Loss of tungsten-to-oxide selectivity with pressure and speed

THE PROBLEM

A model tungsten film and a model silicon oxide film are polished in the same ferric peroxide slurry. The selectivity S is the tungsten removal rate divided by the oxide removal rate. All readings below are made up for this exercise.

Setting A: pressure 20 kPa, relative speed 1 m/s. Tungsten is removed at 5 nm/s and oxide at 2 nm/s.
Setting B: pressure 20 kPa, relative speed 1.5 m/s. Tungsten is removed at 6 nm/s. The oxide rate was not read.

Tungsten is removed by two steps in series: the slurry forms a surface film, and the pad and abrasive take it away. Oxide is removed in proportion to pressure times speed.

(a) Find the rate constants of the model.
(b) Find S at both settings.
(c) At which product of pressure and speed does S fall to 1? Which pressure is that at a speed of 2 m/s?
(d) Which product of pressure and speed is the largest that keeps S at 4 or above, and what is the tungsten rate there?
(e) A tungsten residue 30 nm thick must be cleared while oxide beside it is already exposed. How much oxide is lost at each setting?
(f) By what factor must film formation be speeded up for setting B to have the selectivity of setting A?

SYMBOLS AND PREMISES

P is the pressure, V the relative speed and X = P·V their product. R is the tungsten rate and D the oxide rate, so S = R/D. In kc, km and kd the second letter is a label: chemical, mechanical, dielectric. Tungsten rates, including the rate of film formation, are counted as thickness of metal consumed per unit time.

The model takes the film to be tungsten trioxide, formed by

W + 3 H₂O₂ → WO₃ + 3 H₂O,

with the ferric ions as a catalyst that cancels from the net equation. It rests on these premises:

1. Film forms on bare tungsten, at a rate kc if the whole surface is bare. kc does not depend on P or V.
2. Film is removed by abrasion alone, at a rate km·X if the whole surface is covered.
3. Bare tungsten is neither abraded nor dissolved.
4. The oxide obeys Preston's law, D = kd·X.
5. Polishing is steady, and km and kd are constants.

STEP 1. HOW MUCH OF THE TUNGSTEN IS COVERED?

Let θ be the fraction of the tungsten surface that carries film. Film forms on the bare fraction 1 − θ and is abraded from the covered fraction θ.

Pause and predict: what condition fixes θ in steady polishing?

The two rates must be equal, or θ would change with time:

kc·(1 − θ) = km·X·θ.

Collecting the terms in θ gives

θ = kc/(kc + km·X).

A larger X leaves less of the surface covered. The tungsten rate is the rate of either step, so

R = km·X·θ = kc·km·X/(kc + km·X).

Taking the reciprocal shows the series form:

1/R = 1/kc + 1/(km·X).

The times needed per unit thickness add, as resistances in series do. At small X the rate approaches km·X. At large X it approaches kc, the fastest rate at which the chemistry can supply film.

STEP 2. THE CONSTANTS FROM THE READINGS

The products are

X(A) = 20 kPa × 1 m/s = 20 kPa·m/s,
X(B) = 20 kPa × 1.5 m/s = 30 kPa·m/s.

Pause and predict: there are two tungsten readings and two unknowns, kc and km. Which combination of the readings removes kc?

The term 1/kc is the same at both settings, so subtracting the reciprocal rates removes it:

1/R(A) − 1/R(B) = (1/km)·(1/X(A) − 1/X(B)).

Hence

km = (1/X(A) − 1/X(B)) / (1/R(A) − 1/R(B))
= [(1/20 − 1/30) (kPa·m/s)⁻¹] / [(1/5 − 1/6) (nm/s)⁻¹]
= 0.500 nm/(kPa·m).

The unit follows from (nm/s)/(kPa·m/s), in which the seconds cancel. At setting A a fully covered surface would therefore lose

km·X(A) = 0.500 nm/(kPa·m) × 20 kPa·m/s = 10 nm/s.

The series form then gives the chemical constant:

1/kc = 1/(5 nm/s) − 1/(10 nm/s), so kc = 10 nm/s.

One reading fixes the oxide constant:

kd = D(A)/X(A) = (2 nm/s)/(20 kPa·m/s) = 0.100 nm/(kPa·m).

This answers part (a).

STEP 3. THE SELECTIVITY

Pause and predict: setting B has the higher speed, and both materials are removed faster there. Does S rise, fall or stay the same?

Divide the two rates, using R = km·X·θ:

S = km·X·θ/(kd·X) = (km/kd)·θ.

The product X cancels from the abrasion rates but remains inside θ. Selectivity is thus the ratio of the two mechanical constants multiplied by the film coverage. Inserting θ gives

S = (km/kd)/(1 + km·X/kc).

The denominator grows with X, so S falls. Pressure and speed enter through their product, so a given factor in either has the same effect.

For the two settings:

θ(A) = 10 nm/s / (10 nm/s + 10 nm/s) = 0.500
S(A) = (0.500 / 0.100) × 0.500 = 2.50

θ(B) = 10 nm/s / (10 nm/s + 15 nm/s) = 0.400
S(B) = (0.500 / 0.100) × 0.400 = 2

The units of km and kd are equal and cancel, which leaves S a pure number. This answers part (b). Raising the speed by a factor of 1.50 multiplies the oxide rate by that same factor, but the tungsten rate by 1.20.

STEP 4. WHERE SELECTIVITY IS LOST

Parts (c) and (d) ask the same question for different values of S, so solve for X once. Multiplying the formula for S by its denominator gives

1 + km·X/kc = km/(kd·S).

Subtract 1 and multiply by kc/km:

X = kc·(1/(kd·S) − 1/km).

Pause and predict: what must hold between km and kd for S to reach 1 at a positive X?

Setting S = 1 gives

X₁ = kc·(1/kd − 1/km),

which is positive if km > kd. If km ≤ kd, S lies below 1 at every positive X, because S = (km/kd)·θ and θ is then below 1. Here km/kd = 5, so the crossing exists:

X₁ = 10 nm/s × (1/0.100 − 1/0.500) kPa·m/nm
= 80 kPa·m/s.

At 2 m/s this corresponds to a pressure of

P₁ = (80 kPa·m/s)/(2 m/s) = 40 kPa.

To check, compute each rate at X₁ from its own law:

R = kc·km·X₁/(kc + km·X₁) = 8 nm/s,
D = kd·X₁ = 8 nm/s.

They agree, which answers part (c). X₁ lies above both products at which readings were taken, so this answer extrapolates the model. Beyond X₁ the oxide is removed faster than the tungsten.

The tungsten rate R is compared with the oxide rate D as X varies, with kc = 10 nm/s, km = 0.500 nm/(kPa·m) and kd = 0.100 nm/(kPa·m) held fixed. The tungsten curve flattens while the oxide line keeps its slope, so the oxide catches up at X₁ = 80 kPa·m/s. The points mark the readings, all of which lie below this crossing.

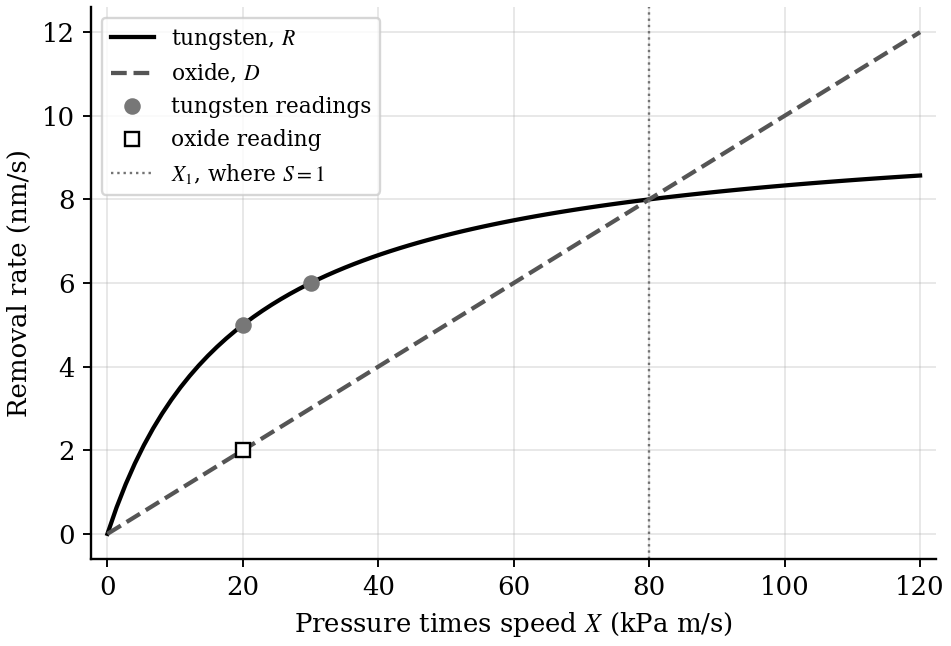

STEP 5. THE PRICE OF A SELECTIVITY TARGET

The target S = 4 lies below km/kd = 5, the value that S approaches as X goes to zero. It can therefore be met. Since S falls with X, the solution for X is the largest allowed product:

X = 10 nm/s × (1/(0.100 × 4) − 1/0.500) kPa·m/nm
= 5 kPa·m/s.

Pause and predict: can the tungsten rate at the target be written without X?

Yes. The rate of film formation is R = kc·(1 − θ), and θ = S·kd/km. Therefore

R = kc·(1 − S·kd/km)
= 10 nm/s × (1 − 4 × 0.100/0.500)
= 2 nm/s.

This answers part (d). For fixed constants, tungsten rate and selectivity lie on a falling straight line. Moving from setting A to the target raises S from 2.50 to 4 and lowers the tungsten rate from 5 nm/s to 2 nm/s.

STEP 6. OXIDE LOST WHILE A RESIDUE IS CLEARED

Let the residue have thickness h, and let residue and exposed oxide feel the same P and V.

Pause and predict: setting B clears the residue sooner. Does it also cost less oxide?

Clearing takes a time t = h/R. In that time the oxide loses

D·t = h·D/R = h/S = h·kd·(1/km + X/kc).

The loss rises linearly with X, although the time falls.

Setting A: t = (30 nm)/(5 nm/s) = 6 s; oxide loss = (30 nm)/2.50 = 12 nm.
Setting B: t = (30 nm)/(6 nm/s) = 5 s; oxide loss = (30 nm)/2 = 15 nm.

The faster setting saves time and costs more oxide. As X goes to zero the loss approaches h·kd/km = 6 nm, so no choice of pressure and speed brings it below that value. This answers part (e).

STEP 7. RECOVERING SELECTIVITY THROUGH THE CHEMISTRY

Suppose the slurry is changed so that kc rises while km and kd stay as they are.

Pause and predict: which ratio must be kept for S to be the same at settings A and B?

In the formula for S, the product X appears as X/kc. Keeping that ratio keeps S. The required factor is

X(B)/X(A) = 1.50,

so kc must rise from 10 nm/s to 15 nm/s. At setting B the rates then become

R = 7.50 nm/s and D = 3 nm/s,

and their ratio is 2.50, the selectivity of setting A. This answers part (f). When film formation and abrasion are speeded up by one common factor, the coverage stays the same, both removal rates rise by that factor, and no selectivity is lost.